In-out splitting in two-electron ions: the open-shell state of Li⁺ and the binding of H⁻

Two electrons bound to one nucleus can be given two different exponential orbitals, an inner and an outer one. The electrons can be assigned to these orbitals in two ways, and the two assignments form a basis of two states. This two-state model has a solution in closed form. It puts the energy of Li⁺ below that of any state in which both electrons share one exponential orbital, and it proves that a proton binds two electrons. A change of units carries the proof over to a donor in a model semiconductor.

1. Premises and the test for binding

A point nucleus of charge Ze is fixed at the origin. The two electrons are nonrelativistic, and the forces are Coulomb forces with no spin-dependent terms. We treat Z as a continuous parameter greater than 5/16, with Z = 1 for H⁻ and Z = 3 for Li⁺. Unless a unit is written, lengths are in Bohr radii, a₀ = 0.0529 nm, and energies are in hartrees, Eₕ = 27.211 eV. The Hamiltonian is

H = h₁ + h₂ + 1/r₁₂, with h = −∇²/2 − Z/r.   (1)

Here r₁ and r₂ are the distances of the electrons from the nucleus, and r₁₂ is their distance from each other. The zero of energy has both electrons at rest at infinity.

Two general theorems apply to this Hamiltonian. The Hunziker–van Winter–Zhislin theorem says that its continuous spectrum begins at the ground energy of the system with one electron removed. That threshold is the hydrogen-like energy −Z²/2. The variational principle says that the mean energy E of any normalisable trial function with finite kinetic energy lies at or above the bottom of the spectrum. Define

B = −Z²/2 − E.   (2)

The two theorems together give the general statement that the model will use. If a trial function has B > 0, the two-electron system has a bound ground state, and the energy needed to remove one electron is at least B. A trial function with B ≤ 0 leaves the question open.

2. Two orbitals and their integrals

Take two normalised, spherically symmetric orbitals,

f(r) = √(a³/π) exp(−ar),   g(r) = √(b³/π) exp(−br),   with a ≥ b > 0.

The larger exponent belongs to the inner orbital f. The integrals we need follow from the rule that rⁿ exp(−cr), integrated from 0 to ∞ with c > 0, gives n!/cⁿ⁺¹. For the kinetic energy, an integration by parts turns the matrix element into half the integral of ∇f·∇g, and the radial derivatives are −af and −bg. The overlap and the one-electron elements are then

S = ⟨f|g⟩ = 8(ab)^(3/2)/(a + b)³,
⟨f|−∇²/2|g⟩ = abS/2,
⟨f|1/r|g⟩ = (a + b)S/2.   (3)

Setting the exponents equal gives ⟨f|h|f⟩ = a²/2 − Za, and likewise ⟨g|h|g⟩ = b²/2 − Zb.

The repulsion requires two further integrals. The direct integral J is the electrostatic energy between the charge clouds f² and g². By Gauss's law, a shell of f² inside the radius r acts as if its charge were at the origin, and a shell outside r contributes its charge divided by its own radius. Adding the shells gives the potential

V(r) = 1/r − (a + 1/r) exp(−2ar).

Averaging V over g² gives

J = b − b³(2a + b)/(a + b)³ = ab(a² + 3ab + b²)/(a + b)³.   (4)

For equal exponents this is J = 5a/8.

The exchange integral K is the electrostatic energy between two copies of the overlap cloud fg. Introduce the mean exponent ζ = (a + b)/2. Then fg = S(ζ³/π) exp(−2ζr), which is S times the normalised cloud of an orbital with exponent ζ. The equal-exponent case of (4) therefore gives

K = S² × 5ζ/8 = 20(ab)³/(a + b)⁵.   (5)

3. The two-state problem

The basis states are the two assignments

Φ₁ = f(r₁)g(r₂),   Φ₂ = g(r₁)f(r₂).

Each is normalised, and their overlap is S² = 64(ab)³/(a + b)⁶, with one factor S for each electron. The Hamiltonian is unchanged when the electrons are swapped, so its two diagonal elements have the same value D. In the off-diagonal element X, each of h₁ and h₂ contributes ⟨f|h|g⟩ times the overlap S of the other electron, and the repulsion contributes K:

D = (a² + b²)/2 − Z(a + b) + J,
X = S²[ab − Z(a + b)] + K.   (6)

For a > b the two states are linearly independent. Making the mean energy of a combination of them stationary with respect to its two coefficients leads to a 2 × 2 eigenvalue problem, whose determinant vanishes when

(D − E)² = (X − ES²)².

The eigenvectors are Φ₁ + Φ₂ and Φ₁ − Φ₂, with the energies

E₊ = (D + X)/(1 + S²),   E₋ = (D − X)/(1 − S²).   (7)

The Pauli principle requires the complete state to change sign when the electrons are swapped. The symmetric combination thus goes with the spin singlet and the antisymmetric one with the spin triplet. The singlet is Chandrasekhar's open-shell function,

Ψ = (Φ₁ + Φ₂)/√[2(1 + S²)] ∝ exp(−ar₁ − br₂) + exp(−br₁ − ar₂).

"Open-shell" means that the two electrons have different spatial orbitals. From here on E stands for the singlet energy E₊. Written out, it is

E = [(a² + b²)/2 − Z(a + b) + J + K + S²(ab − Z(a + b))]/(1 + S²).   (8)

This formula also holds at a = b, where Ψ becomes a single product. What remains is to choose a and b so that E is lowest.

4. Solution in closed form

The pair of exponents describes a size and a shape. The mean exponent ζ sets the size. For the shape use the relative splitting x, or equivalently the quantity q:

a = ζ(1 + x),   b = ζ(1 − x),   q = 1 − x².

Equal exponents correspond to q = 1, and the limit q → 0 sends the outer electron to infinity. The pieces of (8) become

ab = ζ²q,   (a² + b²)/2 = ζ²(2 − q),   S² = q³,
J = ζq(4 + q)/8,   K = 5ζq³/8.

The two terms containing Z combine into −2Zζ(1 + S²), so the nuclear attraction is −2Zζ, whatever the splitting. The energy is

E = tζ² − 2Zζ + wζ,   (9)

where the first term is the kinetic energy and the last is the repulsion. Their coefficients depend on q alone:

t = (2 − q + q⁴)/(1 + q³) = 1 + (1 − q)(1 − q³)/(1 + q³),
w = (4q + q² + 5q³)/[8(1 + q³)] = 5/8 − (1 − q)(5 + q)/[8(1 + q³)].   (10)

The second forms show the competition. At fixed ζ, splitting the exponents raises the kinetic energy, since t > 1, and reduces the repulsion, since w < 5/8. The kinetic cost contains two factors that vanish at q = 1, while the saving in repulsion contains one.

At fixed q, the energy (9) is a parabola in ζ. The premise Z > 5/16 makes 2Z − w positive, so its minimum lies at a positive exponent:

ζ = (2Z − w)/(2t),   E = −tζ² = −(2Z − w)²/(4t).   (11)

For equal exponents t = 1 and w = 5/8. The best state with one shared exponential orbital therefore has

ζ = Z − 5/16,   E_eq = −(Z − 5/16)².   (12)

Now vary the shape. Differentiating (10), with a prime for d/dq, gives

t′ = −(1 − q)Q/(1 + q³)²,   w′ = P/[8(1 + q³)²],   (13)

with the polynomials

P = 4 + 2q + 15q² − 8q³ − q⁴,
Q = 1 + q + 7q² + q³ + q⁴ + q⁵.

Both are positive for 0 ≤ q ≤ 1, and both equal 12 at q = 1. Because E is already stationary in ζ, the slope of the energy (11) is dE/dq = ζ²t′ + ζw′. At q = 1 we have t′ = 0 and w′ = 3/8, so the slope is (3/8)(Z − 5/16), which is positive. Reducing q from 1 therefore lowers the energy. For every Z in our range, the shared orbital is unstable against splitting into an inner and an outer orbital.

At the other end, q → 0, we have t → 2 and w → 0, and (11) tends to the threshold −Z²/2. Whenever the model binds, its minimum thus lies between the two ends, at a point where ζt′ + w′ = 0. Combining this condition with (11) gives the solution in parametric form:

ζ = P/[8(1 − q)Q],
Z = tζ + w/2,
E = −tζ²,
a = ζ[1 + √(1 − q)],   b = ζ[1 − √(1 − q)].   (14)

Each q between 0 and 1 yields a nuclear charge together with its stationary exponents and energy. For a given ion, the search in two variables has been reduced to solving the second line of (14) for q and taking the root of lowest energy.

5. Numbers for Li⁺ and H⁻

The table lists the lowest-energy solutions of (14) for the two ions. For each ion, a scan of (11) from q = 0 to q = 1 in steps of 1/100 finds no lower energy. The values of D and E₋ are taken at the exponents that minimise the singlet energy.

Quantity | Li⁺ (Z = 3) | H⁻ (Z = 1)
Shape parameter q | 0.9488 | 0.6732
Mean exponent ζ | 2.6869 | 0.6612
Inner exponent a | 3.295 | 1.039
Outer exponent b | 2.079 | 0.283
Overlap S² of the two states | 0.854 | 0.305
Diagonal element D | -6.9553 | -0.4823
Triplet energy E₋ | -3.2254 | -0.4241
Singlet energy E | -7.2487 | -0.5133
Shared-orbital energy E_eq | -7.2227 | -0.4727
Threshold −Z²/2 | −9/2 | −1/2
B from (2) | 2.7487 | 0.0133

In Li⁺ the shared exponent 2.6875 splits into 3.295 and 2.079, while the mean of the two moves by less than one part in a thousand. The inner exponent exceeds Z in both ions, so it cannot be read as a nuclear charge reduced by screening.

Call the energy gained by splitting G = E_eq − E. The three terms of (9) show where it comes from in Li⁺. Relative to the best shared orbital, the repulsion falls by 1.511 eV, the kinetic energy rises by 0.710 eV, and the nuclear attraction term rises by 0.091 eV. The net gain is G = 0.710 eV. The shared orbital already binds Li⁺, and splitting raises the lower bound on its removal energy from 74.09 eV to 74.80 eV.

In H⁻ the splitting decides the test. The best shared orbital lies 0.744 eV above the threshold. Splitting gains G = 1.106 eV and brings the energy to

E = -0.5133 < −1/2.

By the general statement of section 1, the Hamiltonian (1) with Z = 1 has a bound ground state, and removing one electron from it takes at least 0.362 eV. The proof can be checked without solving for q: inserting q = 2/3 in (10) and (11) gives E = -0.51329, which is also below −1/2.

6. What "in-out" means for the electron positions

The function Ψ is symmetric, so both electrons have the same distribution of radius. The splitting shows in how their radii vary together. The radial matrix elements are

⟨f|r|f⟩ = 3/(2a),   ⟨g|r|g⟩ = 3/(2b),   ⟨f|r|g⟩ = 3S/(2ζ).

The first two are the mean radii of the orbitals. They are 0.0241 nm and 0.0382 nm in Li⁺, and 0.0764 nm and 0.280 nm in H⁻. Taking averages in the state Ψ gives

⟨r₁⟩ = ⟨r₂⟩ = [3/(4a) + 3/(4b) + 3S²/(2ζ)]/(1 + S²) = 3μ/(2ζ),
⟨r₁r₂⟩ = [9/(4ab) + 9S²/(4ζ²)]/(1 + S²) = 9μ/(4ζ²),

where μ = 1 + (1 − q)/[q(1 + q³)]. It follows that

⟨r₁r₂⟩/(⟨r₁⟩⟨r₂⟩) = 1/μ.   (15)

Independent radii would give a ratio of 1, and the shared orbital does. Any splitting makes μ > 1, so the radii have a negative covariance: a large radius of one electron goes, on average, with a small radius of the other. The ratio is 0.972 in Li⁺ and 0.729 in H⁻, so by this measure the in-out correlation is stronger in H⁻. Since Ψ contains no angles, the directions of the two electrons remain independent in this model.

7. Why two basis states are needed

The eigenvalues (7) can be written as shifts from the energy D of a single product:

E₊ = D − C/(1 + S²),   E₋ = D + C/(1 − S²),
C = S²D − X = q³(1 − q)ζ[2ζ − (5 + q)/8].   (16)

The nuclear charge cancels from the coupling term C. For 0 < q < 1 and ζ > 3/8, conditions met by both ions, C is positive and the singlet is the lower level. The downward shift C/(1 + S²) is 0.2934 hartree in Li⁺ and 0.0310 hartree in H⁻. In the table, D lies above E_eq for Li⁺ and above the threshold for H⁻. At these exponents it is the superposition of the two assignments that produces the gain in the first ion and the binding in the second.

No other choice of exponents lets a single product bind H⁻. To see this, put Z = 1 in D and use the first form of (4):

D + 1/2 = (a − 1)²/2 + b²[1/2 − b(2a + b)/(a + b)³].

With s = 1 + b/a, the last fraction equals (s² − 1)/(as³). The function (s² − 1)/s³ has the derivative (3 − s²)/s⁴, so its greatest value for s > 1 is reached at s = √3. That value is 2/(3√3), which is less than 2/5. Hence

D + 1/2 > (a − 1)²/2 + b²[1/2 − 2/(5a)].   (17)

For a ≥ 4/5, neither term on the right is negative. For a < 4/5, the square bracket is negative, and since b ≤ a the right side is at least its value at b = a. That value is (a − 7/10)² + 1/100, which is positive. In both cases D > −1/2.

Among bases built from products of two simple exponentials, one state therefore cannot prove that H⁻ is bound, and two states can. In this sense the model is the smallest one.

Two basis states are compared with one in the plot, which shows the singlet energy E and the single-product energy D of H⁻ (Z = 1) against q, each minimised over ζ at every q. Both equal E_eq = -0.4727 at q = 1, and both tend to the threshold −1/2 as q → 0. The single product stays above the threshold for every q > 0, whereas the singlet crosses it and reaches its minimum of -0.5133 at q = 0.673.

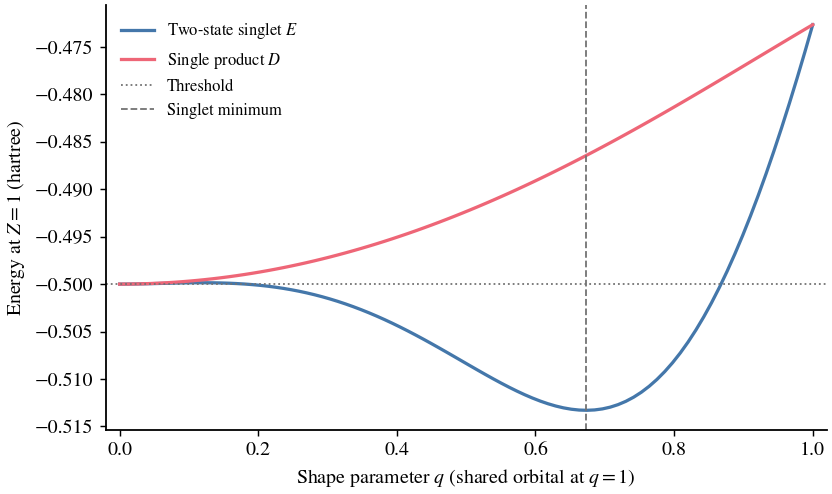

8. Comparison with general Z

The binding test can be solved for the nuclear charge. Inserting (11) in (2), we find that B > 0 is equivalent to 2Z − w > Z√(2t). Equation (10) gives t < 2 for q > 0, so the condition is

Z > w/[2 − √(2t)].   (18)

For the shared orbital, q = 1, the right side is 5/[8(2 − √2)] = 1.0669. With splitting it falls to a minimum of 0.9538 at q = 0.600. The Hamiltonian (1) thus has a bound ground state for every Z above 0.9538. The charge of H⁻ lies between the two values, and that of Li⁺ lies above both. This is why splitting changes the outcome of the test for H⁻ and improves an existing bound for Li⁺.

The parametric solution also gives the behaviour at large Z. The charge in (14) is a continuous function of q for 0 ≤ q < 1 and grows without bound as q → 1. A large Z therefore forces y = 1 − q to be small. Write δ = 5/8 − w for the reduction of the repulsion coefficient. As y → 0, equations (10) and (14) give

(t − 1)/y² → 3/2,   δ/y → 3/8,   ζy → 1/8,   Z/ζ → 1.

Since x² = y and (a − b)² = 4ζ²y, the splitting behaves as

x ≈ 1/√(8Z),   a − b ≈ √(Z/2),   (19)

where ≈ means that the ratio of the two sides tends to 1 as Z → ∞. The relative splitting shrinks with growing charge, while the difference of the exponents grows.

For the gain, the second line of (14) gives Z − 5/16 = tζ − δ/2, so that

G = tζ² − (tζ − δ/2)² = −t(t − 1)ζ² + tζδ − δ²/4.

The three terms tend to −3/128, 3/64 and 0. Therefore

G → 3/128 hartree = 0.638 eV as Z → ∞.   (20)

The gain approaches a constant, although the total energy grows as Z². The next table compares the lowest-energy solutions of (14) with these limiting forms.

Z | a − b | √(Z/2) | G in eV | G divided by its limit
1 | 0.756 | 0.707 | 1.106 | 1.734
3 | 1.216 | 1.225 | 0.710 | 1.113
14 | 2.639 | 2.646 | 0.651 | 1.020

For Li⁺, the limiting form (19) gives the difference of the exponents to within one percent. The gain lies above its limit in all three rows and falls toward it as Z increases.

9. A donor with two electrons in a model semiconductor

Consider one isolated point donor of charge +e in a model semiconductor. Assume a single isotropic, parabolic conduction band with effective mass m*, a uniform relative permittivity ε that screens all the Coulomb forces, and no other carriers. Each electron then has the kinetic energy operator −ħ²∇²/(2m*), and the Coulomb energy of two charges of magnitude e at distance r has the magnitude e²/(4πε₀εr). With mₑ the free-electron mass, choose the units of length and energy

a* = a₀ε mₑ/m*,   E* = Eₕ(m*/mₑ)/ε².   (21)

They satisfy ħ²/(m*a*²) = e²/(4πε₀εa*) = E*. In these units the donor Hamiltonian is (1) with Z = 1, so the H⁻ solution applies with the same a, b and B. The neutral donor binds its electron by E*/2, and it binds a second electron by at least BE*. The second binding energy is thus at least 2.66 percent of the first, whatever the values of m* and ε.

Take the assumed values m*/mₑ = 0.3 and ε = 12. They give a* = 2.12 nm and E* = 56.7 meV. The first electron of this model donor is bound by 28.3 meV. For two electrons, the best shared orbital lies 1.55 meV above the threshold formed by the neutral donor and an electron at the band edge. The open-shell singlet, with inner and outer orbitals of mean radii 3.06 nm and 11.2 nm, lies below that threshold. The model donor therefore has a negatively charged bound state, whose second electron is bound by at least 0.754 meV.